# Closure from line defects

**Student:** A wafer is masked with an inert polymer film, the film gets scratched, and ZnO grows out of the scratches during atomic layer deposition. What has to be assumed before the bare area can be calculated?

**Lecturer:** Three premises about growth.

1. The polymer surface is flat. Each scratch is a straight line of zero width.
2. ZnO nucleates along the whole length of every scratch at the start of the deposition. It does not nucleate on the polymer between them.
3. Each half-reaction saturates, and the edge of the ZnO advances over the polymer by the same distance $g$ per cycle at every place and in every direction. After $n$ cycles the lateral growth is $R = ng$.

The scratches have a mean length $L$ per unit area, so $L$ has the dimension of an inverse length. The bare fraction $\varphi(R)$ is the expected uncovered area in a window, divided by the area of that window.

**Student:** You will want to say that a point is covered once its distance to the nearest scratch is at most $R$. But two ZnO fronts that meet stop each other. Couldn't a collision shield a point?

**Lecturer:** Take a point $X$ whose nearest scratch is at distance $d$, and let $F$ be the nearest point on that scratch. Let $Q$ lie on the segment $FX$, at distance $s$ from $F$. If some other scratch were closer to $Q$ than $s$, the triangle inequality would put it closer to $X$ than $s + (d-s) = d$. That contradicts the choice of $F$. So no other front reaches $Q$ before the front from $F$ does, and the path to $X$ is not blocked. No front arrives at $X$ earlier either, because no scratch is closer. Hence

$$X \text{ is bare at lateral growth } R \iff \text{no scratch lies within distance } R \text{ of } X .$$

## What "random" means

**Student:** Fine, the growth has become geometry. Now "random network" is vague. Random in what sense?

**Lecturer:** In the sense of a Poisson line process. Describe a line by

$$x\cos\theta + y\sin\theta = p, \qquad 0 \le \theta < \pi, \quad -\infty < p < \infty .$$

Here $\theta$ is the direction of the normal and $|p|$ is the distance from the origin. Each line is one point in the $(p,\theta)$ strip. The premise is that these points are Poisson distributed with constant density $\tau$: the number of lines in a region $B$ of the strip has the mean $\tau\,|B|$, where $|B|$ is the area of $B$, it follows the Poisson law, and the numbers in disjoint regions are independent.

**Student:** You picked an origin. Doesn't that favour one place on the wafer?

**Lecturer:** Move the origin to $(x_0, y_0)$. The new coordinate is $p' = p - x_0\cos\theta - y_0\sin\theta$. At fixed $\theta$ this is a plain shift, so $dp'\,d\theta = dp\,d\theta$ and the density stays $\tau$. A rotation shifts $\theta$, with a change of sign of $p$ when $\theta$ leaves its interval, and this also preserves area in the strip. The network is therefore statistically the same at every place and in every orientation.

This gives a second benefit. The expected bare area in a window is the integral, over the window, of the probability that a point is bare. That probability is the same at each point, so

$$\varphi(R) = P(\text{the origin is bare}).$$

## From density to length per area

**Student:** But $\tau$ is not what I would measure. I would trace scratches and add up their length.

**Lecturer:** Then connect the two. A line with $|p| < a$ cuts a disc of radius $a$ about the origin in a chord of length $2\sqrt{a^2-p^2}$. By Campbell's theorem, the mean of a sum over Poisson points is the integral of the summand times the density. The mean total length in the disc is

$$\tau\int_0^{\pi} d\theta \int_{-a}^{a} 2\sqrt{a^2-p^2}\;dp = \tau\,\pi\cdot\pi a^2 .$$

Dividing by the disc area $\pi a^2$ gives

$$L = \pi\tau .$$

## The bare fraction of the random network

**Lecturer:** The origin is bare if no line has $|p| \le R$. The region $|p|\le R$, $0\le\theta<\pi$ is a rectangle of area $2\pi R$. The mean number of lines in it is

$$m = \tau\cdot 2\pi R = \frac{L}{\pi}\,2\pi R = 2LR .$$

The Poisson law gives $k$ lines with probability $m^k e^{-m}/k!$. Setting $k=0$,

$$\boxed{\varphi_{\text{random}}(R) = e^{-2LR}}$$

**Student:** I object. Each scratch carries a strip of ZnO of width $2R$. The strips have a summed area of $2LR$ per unit area. Why isn't the bare fraction simply $1-2LR$?

**Lecturer:** Because the summed area counts overlaps more than once. A point that lies in $k$ strips contributes $k$ to the sum, while it should contribute 1. The excess per unit area is

$$\sum_{k=1}^{\infty}(k-1)\,\frac{m^k e^{-m}}{k!} = m - \left(1-e^{-m}\right).$$

The first term is the mean of $k$, and the bracket is the probability that $k\ge 1$. Put the excess back into your estimate:

$$1 - m + \left[m - 1 + e^{-m}\right] = e^{-m}.$$

Your strip count and the Poisson argument agree once the overlaps are paid for.

**Student:** Can I see the slowing down without counting overlaps?

**Lecturer:** Differentiate:

$$-\frac{d\varphi_{\text{random}}}{dR} = 2L\,e^{-2LR}.$$

An advance $dR$ removes bare area equal to $dR$ times the length of ZnO edge that still faces polymer, to first order in $dR$. The right side is therefore that edge length per unit area. It starts at $2L$, since each scratch has two sides, and it shrinks in proportion to the remaining bare fraction.

## Parallel lines of equal spacing

**Student:** Suppose the lines are parallel steps instead, with equal spacing $w$. Surely the same $L$ gives the same coverage?

**Lecturer:** Work it out. One period of width $w$ and length $H$ contains a line length $H$ in an area $wH$, so $L = 1/w$. Let $u$ be the position across the period, with lines at $u=0$ and $u=w$. The distance to the nearest line is $\min(u, w-u)$. The point is bare if $R < u < w-R$. For $R\le w/2$ this interval has length $w-2R$, and

$$\boxed{\varphi_{\text{parallel}}(R) = 1-\frac{2R}{w}\quad\left(0\le R\le \frac{w}{2}\right),\qquad \varphi_{\text{parallel}}(R)=0\quad\left(R\ge\frac{w}{2}\right)}$$

Here your strip estimate $1-2LR$ holds up to closure, because strips from neighbouring lines first touch at $R=w/2$. At that moment the whole surface closes.

**Student:** So crossing lines waste growth, and parallel lines don't. The orientation makes the difference.

**Lecturer:** Test that claim. Keep all lines parallel, but place them along the perpendicular axis as a Poisson process with $L$ lines per unit length. The gaps $s$ between neighbours then have the probability density $Le^{-Ls}$, and there are $L$ gaps per unit length. A gap wider than $2R$ retains a bare width $s-2R$. Thus

$$\varphi = L\int_{2R}^{\infty}(s-2R)\,L e^{-Ls}\,ds = e^{-2LR}.$$

No two lines cross, yet the exponential is back.

**Student:** Then I withdraw the claim. It is the regular spacing that matters?

**Lecturer:** In this comparison, yes: both arrangements are parallel and have the same $L$, and they differ in their spacing alone. Irregular spacing puts some lines close together, where their strips overlap early, and leaves wide gaps elsewhere.

The order of the two results follows from one integral. With $x = 2LR$ and $0 < x\le 1$,

$$e^{-x}-(1-x) = \int_0^x\left(1-e^{-t}\right)dt > 0 .$$

At equal $L$ and equal $R$, the random network has the larger bare fraction. For $x>1$ the parallel array is closed and the random network still has $e^{-x}>0$.

## When is the random network closed?

**Student:** An exponential never reaches zero. Are you telling me that no scratched mask can ever be covered completely?

**Lecturer:** No. The expected bare fraction is positive at every finite $R$, but a particular finite window can be fully covered. Finitely many parallel strips of width $R$ cover the window. Lines sufficiently close to their centre lines would cover all of them, and each such set of lines occupies a positive area in the $(p,\theta)$ strip. The sets can be chosen disjoint, so there is a positive probability that every one of them contains a line.

What the expectation does not provide is a fixed closing point like $w/2$. So set a tolerated bare fraction $f$, with $0<f<1$, and solve $e^{-2LR_f}=f$:

$$R_f = \frac{\ln(1/f)}{2L},\qquad n_f = \frac{R_f}{g} = \frac{\ln(1/f)}{2Lg}.$$

The parallel array with the same $L$ closes at $R = w/2 = 1/(2L)$. The ratio of the two lateral growths is $\ln(1/f)$, whatever $L$ and $g$ are.

**Student:** One more objection. Your lines run on forever, and a scratch has two ends.

**Lecturer:** Then replace premise 1 by straight scratches of finite length $\ell$. Let their midpoints form a Poisson process with $N$ per unit area, and let the directions be independent of the midpoints and of each other. Now $L = N\ell$. A scratch of given direction comes within $R$ of the origin if its midpoint lies in a stadium about the origin: a rectangle $\ell\times 2R$ with a half disc of radius $R$ at each end. Its area is $2R\ell+\pi R^2$ for each direction. The mean number of such scratches is $N(2R\ell+\pi R^2)$, and the probability of none is

$$\varphi_{\text{finite}}(R) = \exp\left[-2LR\left(1+\frac{\pi R}{2\ell}\right)\right].$$

The ends add coverage, because ZnO also grows around them. For $\ell\to\infty$ at fixed $L$ and $R$, the line result returns.

## Numerical illustration: ZnO on a scratched polymer mask

**Student:** Give me numbers for the ZnO, then.

**Lecturer:** For a model of this deposition, take an assumed scratch length per area $L = 0.01\ \mathrm{nm^{-1}}$ and an assumed lateral advance $g = 0.2$ nm per cycle. The results belong to this model.

The parallel array with the same $L$ has the spacing $w = 1/L = 100$ nm. It closes at $R = w/2 = 50$ nm, which takes $250$ cycles. For the random network, tolerate a bare fraction $f = 0.01$. Then

$$R_f = \frac{\ln(1/f)}{2L} = 230\ \mathrm{nm},\qquad n_f = \frac{R_f}{g} = 1151.3.$$

The first whole cycle with an expected bare fraction below $f$ is number $1152$.

The two curves leave $\varphi = 1$ with the same slope, but the parallel array falls straight to zero at $R = 50$ nm while the random network keeps a long tail. Both bare fractions are plotted against the lateral growth $R$ at the same $L = 0.01\ \mathrm{nm^{-1}}$, and the vertical line marks $R_f$, where the tail has dropped to $f = 0.01$.

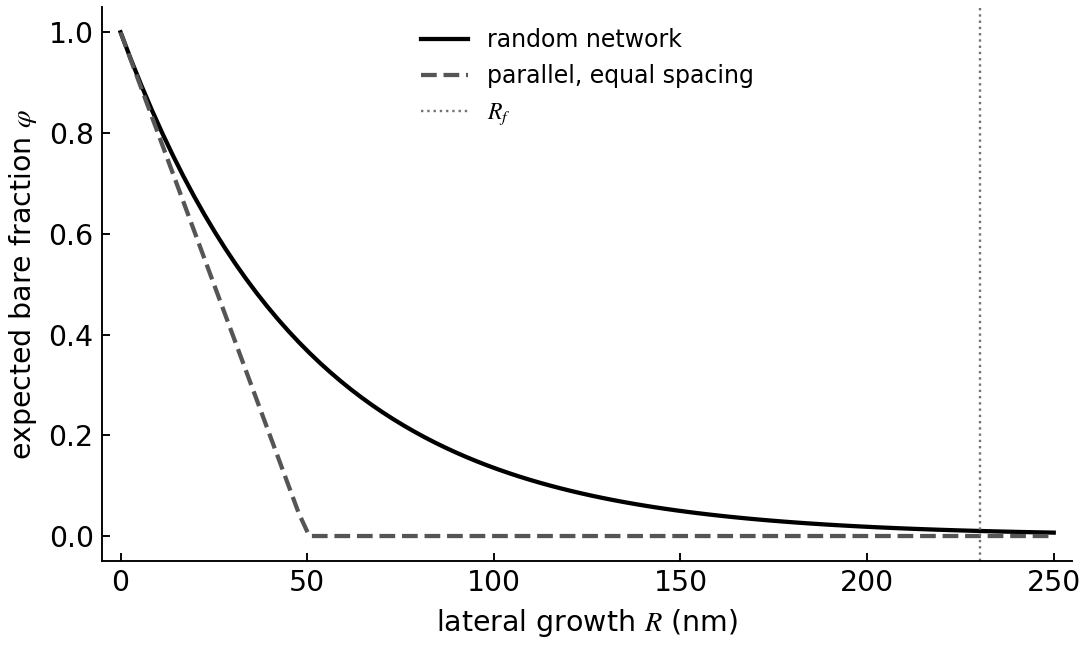

| Moment | $R$ (nm) | Bare, parallel | Bare, random |
|---|---|---|---|
| after $100$ cycles | $20$ | $0.600$ | $0.670$ |
| parallel array closes | $50$ | 0 | $0.368$ |
| random network reaches $f$ | $230$ | 0 | $0.01$ |

**Student:** And the scratch ends?

**Lecturer:** With an assumed scratch length $\ell = 20000$ nm and the same $L$, the bare fraction at $R_f$ is $0.00920$ instead of $0.01$. For the random network, reaching the tolerated fraction takes $4.61$ times as many cycles as closing the parallel array, and this factor is $\ln(1/f)$.